# When a core hole acts as a point charge

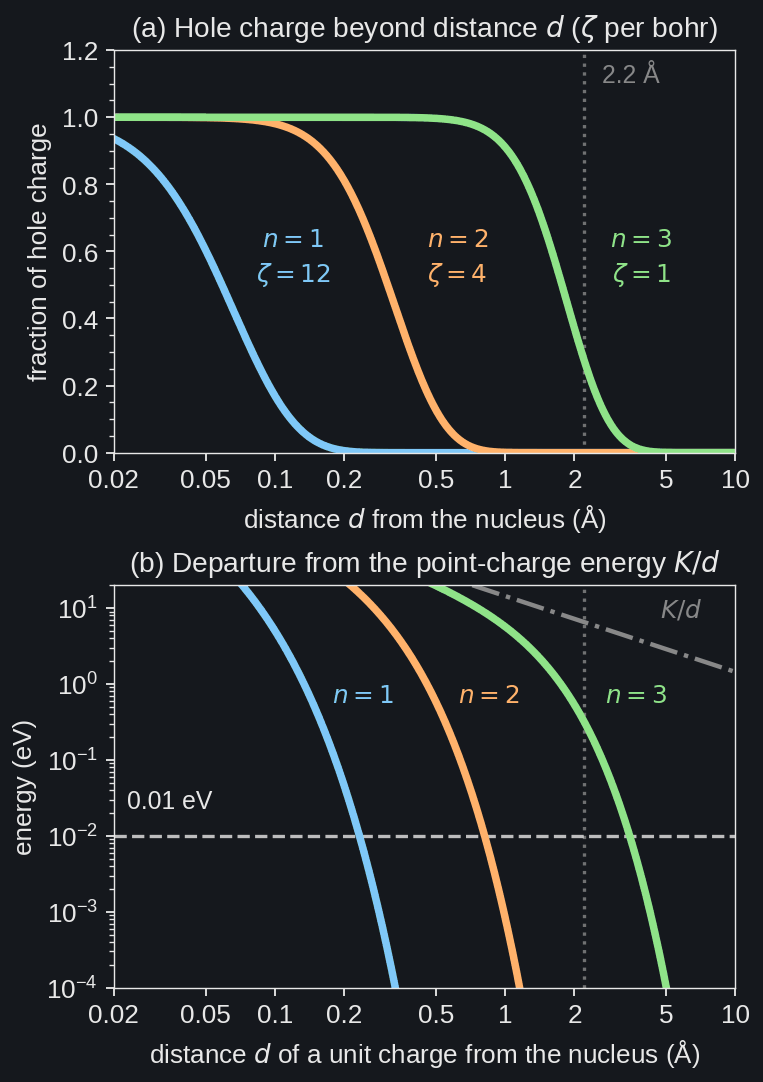

In core-level spectroscopy, the hole left by an emitted electron is usually treated as a point charge when its effect on neighbouring atoms is calculated. How far away must a neighbour be for this to hold?

**Derivation.** Let the hole have a spherical, normalized radial density $\rho(r)$, and place a unit charge at distance $d$ from the nucleus. A thin shell of radius $r$ acts on it with strength $K/\max(r,d)$, where $K = 14.40$ eV Å. Shells inside $d$ therefore act exactly as a point charge would. Only those outside fall short, and the interaction is $K/d - D$, with

$$D = K\int_d^\infty \rho(r)\left(\frac1d-\frac1r\right)dr .$$

Let $f$ be the fraction of the hole beyond $d$, and let $1/\bar r$ be the average of $1/r$ over that fraction. Then

$$D = \frac{K}{d}\,f\left(1-\frac{d}{\bar r}\right) \le \frac{K}{d}\,f .$$

The error $D$, as a share of the point-charge energy $K/d$, can never exceed the fraction of charge outside. It is smaller still when that charge lies only just outside. ∎

**Test.** The curves use Slater orbitals, $\rho\propto r^{2n}e^{-2\zeta r}$: two compact model levels and one diffuse one. The dotted line marks a neighbour at 2.2 Å, where $K/d = 6.5$ eV.

Follow that line to the green curve in (a) and multiply the fraction you read there by 6.5 eV. This is the ceiling on $D$. The green curve in (b), at the same distance, lies between a fifth and a sixth of it. So $1-d/\bar r$ has that value too, and $\bar r$ is about 2.7 Å: the outlying charge sits, on average, only half an ångström beyond the neighbour. That closeness is why a sizeable overlap costs only about 5 percent of the interaction.

**Range.** Accept an error of 0.01 eV, the dashed line in (b). The formula $K/d$ is then good enough

- for $n=1$, $\zeta=12$ per bohr: beyond about 0.25 Å;
- for $n=2$, $\zeta=4$ per bohr: beyond about 0.85 Å;
- for $n=3$, $\zeta=1$ per bohr: beyond about 3.5 Å.

A neighbour at 2.2 Å thus cannot tell the two compact holes apart by their size, although one orbital is several times wider than the other. For the diffuse hole, the same neighbour is too close.

These ranges concern the spherical part of the hole. A hole in a $p_{3/2}$ level can also carry a quadrupole, whose field extends beyond the orbital and must be estimated separately.